**Premises.** I treat a hot tungsten strip fed with equal nickel-chromium grains. Component A is chromium, B is nickel, and each grain carries $N_A$ and $N_B$ atoms of them. I assume:

1. Grains land as a Poisson process of constant rate $f$. Counts in disjoint time intervals are independent, and a count in an interval $\Delta$ has mean $f\Delta$ and variance $f\Delta$.
2. A grain of age $u$ emits A at the rate $N_A a e^{-au}$ and B at the rate $N_B b e^{-bu}$, with constants $a,b>0$. Grains do not affect each other, and the graininess of single-atom emission is left out of the model.
3. The feed has run long enough for the emission to be statistically stationary.

$J_A$ and $J_B$ are the total emission rates in atoms per unit time. I want the variance of $\ln(J_A/J_B)$ for $f\gg a,b$.

## Means and relative fluctuations

I divide the past into age bins $u_k$ of width $\Delta$, with $n_k$ grains in bin $k$. Then

$$J_A=\sum_k N_A a e^{-au_k}n_k,\qquad J_B=\sum_k N_B b e^{-bu_k}n_k .$$

Taking means and letting $\Delta\to0$ gives

$$\langle J_A\rangle=fN_A\int_0^\infty a e^{-au}\,du=fN_A,\qquad \langle J_B\rangle=fN_B .$$

The mean rates thus have the ratio $N_A/N_B$ of the grain, whatever $a$ and $b$ are. I define the relative fluctuations

$$x=\frac{J_A}{fN_A}-1,\qquad y=\frac{J_B}{fN_B}-1 .$$

A grain of age $u$ contributes $ae^{-au}/f$ to $x$ and $be^{-bu}/f$ to $y$, apart from the constant $-1$. Since the $n_k$ are independent with variance $f\Delta$, variances and covariances are sums over bins, which become integrals:

$$\langle x^2\rangle=f\int_0^\infty\frac{a^2e^{-2au}}{f^2}\,du=\frac{a}{2f},\qquad \langle y^2\rangle=\frac{b}{2f},$$

$$\langle xy\rangle=f\int_0^\infty\frac{ab\,e^{-(a+b)u}}{f^2}\,du=\frac{ab}{f(a+b)} .$$

The covariance is positive because each arriving grain raises both emission rates.

## Linearising the logarithm

The exact log-ratio is

$$\ln\frac{J_A}{J_B}=\ln\frac{N_A}{N_B}+\ln(1+x)-\ln(1+y).$$

Its linear fluctuation is $D=x-y$. By "small-fluctuation variance" I mean the variance of $D$:

$$\operatorname{Var}D=\langle x^2\rangle+\langle y^2\rangle-2\langle xy\rangle
=\frac{a+b}{2f}-\frac{2ab}{f(a+b)}
=\frac{(a+b)^2-4ab}{2f(a+b)} .$$

The numerator is $(a-b)^2$, so

$$\boxed{\operatorname{Var}\ln\frac{J_A}{J_B}\simeq V=\frac{(a-b)^2}{2f(a+b)}}$$

I still have to show that $D$ dominates the remainder. For $|x|\le 1/2$ the logarithmic series gives

$$|\ln(1+x)-x|\le\frac{x^2}{2(1-|x|)}\le x^2,$$

and the same holds for $y$. By Chebyshev's inequality, the probability that $|x|$ or $|y|$ exceeds $1/2$ is at most $2(a+b)/f$. Outside that event the remainder is at most $x^2+y^2$, whose mean is $(a+b)/(2f)$. Compared with the root-mean-square (rms) value of $D$, this mean is

$$\epsilon=\frac{(a+b)/(2f)}{\sqrt V}=\frac{(a+b)^{3/2}}{|a-b|\sqrt{2f}} .$$

For fixed $a\ne b$, $\epsilon\to0$ as $f\to\infty$. By Markov's inequality, the remainder divided by $\sqrt V$ then tends to zero in probability. For $a=b$ no expansion is needed: $J_A/J_B=N_A/N_B$ at every instant, and both the variance and $V$ vanish.

## What the formula says

If I had treated $x$ and $y$ as independent, I would have found $(a+b)/(2f)$. The shared arrivals multiply that value by

$$\left(\frac{a-b}{a+b}\right)^2 .$$

At a fixed mass feed rate $\Gamma$, grains of mass $m$ arrive at $f=\Gamma/m$. With $a$ and $b$ held fixed, $V$ is then proportional to $m$, and halving the grain mass divides the rms log-ratio fluctuation by $\sqrt2$.

## Vapour collected over a finite time

A layer collects vapour over a time $T$, so I also need the log-ratio of the amounts emitted during $T$. Its linear fluctuation is the time average of $D$. For a lag $\tau\ge0$, the grains that contribute to both $D(t)$ and $D(t+\tau)$ are those that landed before $t$. With the single-grain response

$$h(u)=\frac{ae^{-au}-be^{-bu}}{f},$$

the autocovariance is

$$C(\tau)=f\int_0^\infty h(u)h(u+\tau)\,du
=\frac1f\left[\frac a2e^{-a\tau}+\frac b2e^{-b\tau}-\frac{ab}{a+b}\left(e^{-a\tau}+e^{-b\tau}\right)\right].$$

Collecting the two exponentials gives

$$C(\tau)=\frac{a-b}{2f(a+b)}\left(ae^{-a\tau}-be^{-b\tau}\right),$$

and $C(0)=V$, as required. The variance of the average over $T$ is

$$V_T=\frac{2}{T^2}\int_0^T(T-\tau)C(\tau)\,d\tau .$$

Integration by parts gives

$$\int_0^T(T-\tau)ae^{-a\tau}\,d\tau=T-\frac{1-e^{-aT}}{a},$$

and likewise for $b$. The terms in $T$ cancel, leaving

$$V_T=\frac{a-b}{f(a+b)T^2}\left[\frac{1-e^{-bT}}{b}-\frac{1-e^{-aT}}{a}\right].$$

For $T\to0$ this returns $V$. For $aT,bT\gg1$ it becomes

$$V_T\simeq\frac{(a-b)^2}{ab(a+b)fT^2},$$

so the rms fluctuation falls as $1/T$. The reason is that $\int_0^\infty h\,du=0$: a grain that releases all its atoms within the collection time leaves no composition error. The error comes from grains whose release is cut by the start or the end of that time.

## Numerical illustration: nickel-chromium grains on the strip

I take grains with a chromium atomic fraction of 20 percent, landing at $f=$ 1000 s$^{-1}$. The release constants are assumed model parameters: $a=$ 4 s$^{-1}$ for chromium and $b=$ 1 s$^{-1}$ for nickel. The results below therefore belong to this model.

The separate rms fluctuations are 0.0447 for $x$ and 0.0224 for $y$, and the remainder measure is $\epsilon=$ 0.0833. The boxed formula gives

$$V=9.00 × 10⁻⁴,\qquad \sqrt V=0.0300 .$$

To convert this to composition, I write the chromium fraction of the vapour as $c=r/(1+r)$ with $r=J_A/J_B$. Then $dc/d\ln r=c(1-c)$, and to first order the rms fluctuation of $c$ is

$$c(1-c)\sqrt V=0.480\ \text{atomic percent}.$$

For vapour collected over $T=$ 10 s, the finite-time formula gives $\sqrt{V_T}=$ 0.00212, which corresponds to 0.0339 atomic percent of chromium. In this model, collection over that time reduces the rms composition noise by a factor of 14.1.

How long must vapour be collected before averaging strongly reduces the noise? The plot shows $\sqrt{V_T}$ against $T$ with its two limits, for $a=$ 4 s$^{-1}$, $b=$ 1 s$^{-1}$ and $f=$ 1000 s$^{-1}$. The limits cross at $T=\sqrt{2/(ab)}=$ 0.707 s: well below this time the fluctuation stays close to $\sqrt V$, and well above it the curve follows the $1/T$ law.

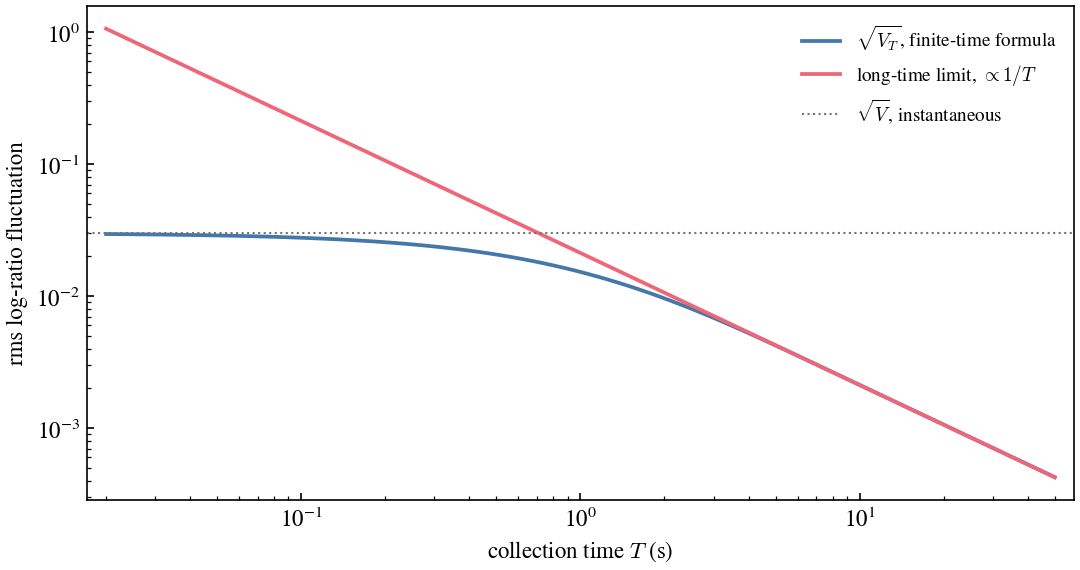

